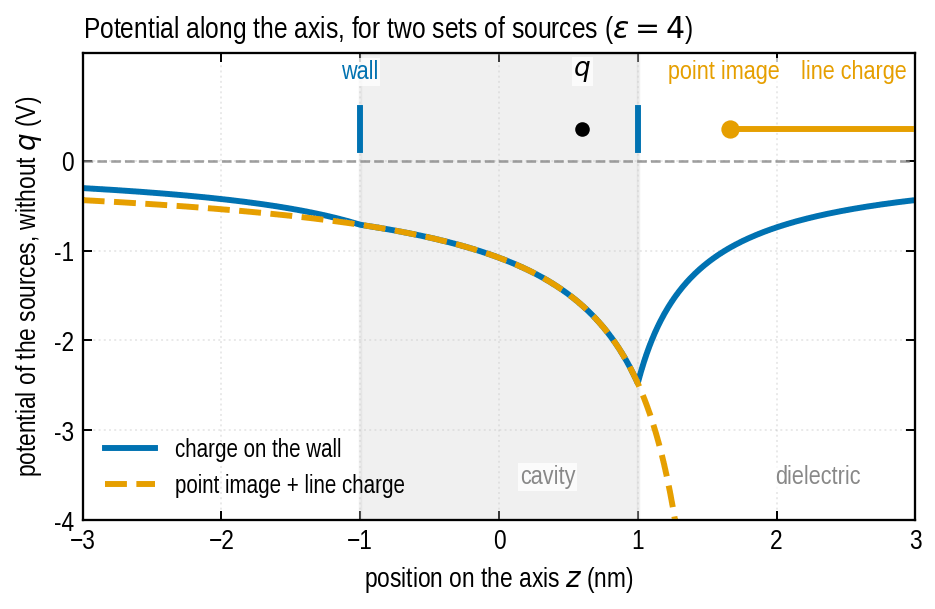

**1. A charge $q=+e$ sits off-centre in an empty spherical cavity in a uniform dielectric. Follow both curves through the right-hand wall. Which one has charge there?**

The blue one. Its slope changes abruptly at the wall, and a jump in the electric field means surface charge. This is the real polarization charge. The orange curve passes through smoothly and keeps falling towards its own source, the point image farther out. That image is a calculating device: the dielectric holds no such charge.

**2. Which set of sources should you use to find the work that the dielectric's response contributes while $q$ is built up in place?**

Either. Go straight down from the black dot: the two curves give the same potential there. The response grows in proportion to the charge, so its average during charging is half the final value. Half your reading, times $e$, is about $-0.8$ eV. This is a result for a point charge and a sharp boundary; with the wall only 0.4 nm away, a molecular size, it is no prediction for a real medium.

**3. Can you find the total charge on the wall from the blue curve alone?**

Nearly. Read it at the left and right edges of the plot, both 3 nm from the centre. The values differ because the wall charge is lopsided, crowded towards $q$. Its dipole part has opposite signs at the two places, as do all odd multipoles, so averaging removes them. The mean is about $-0.37$ V. A charge $Q$ at the centre would give $(1.44\ \text{V nm})\,Q/(e\,r)$ at distance $r$, so

$$Q\approx-\frac{0.37\times3}{1.44}\,e\approx-0.77\,e.$$

Gauss's law gives exactly $-(1-1/\varepsilon)e=-0.75\,e$ for relative permittivity $\varepsilon=4$. Most of the small excess is the quadrupole, which is even and survives the averaging.

**4. The plot shows only the axis. If the two potentials are exactly equal on the axis within the cavity, must they also agree off it?**

Yes. Neither set has sources inside the cavity, and both are symmetric about the axis. Each potential there therefore has the form

$$\Phi(r,\theta)=\sum_n A_n r^n P_n(\cos\theta),$$

where $r$ is the distance from the centre, $\theta$ the angle from the axis and $P_n$ the Legendre polynomials. On the axis this becomes the ordinary power series $\sum_n A_n z^n$. Two equal power series have equal coefficients, and the same $A_n$ fix the potential at every angle. One shared line in the grey band thus stands for agreement throughout the sphere.

The argument stops at the wall, where the blue sources begin. Beyond it the curves are free to part, and they do so on both sides.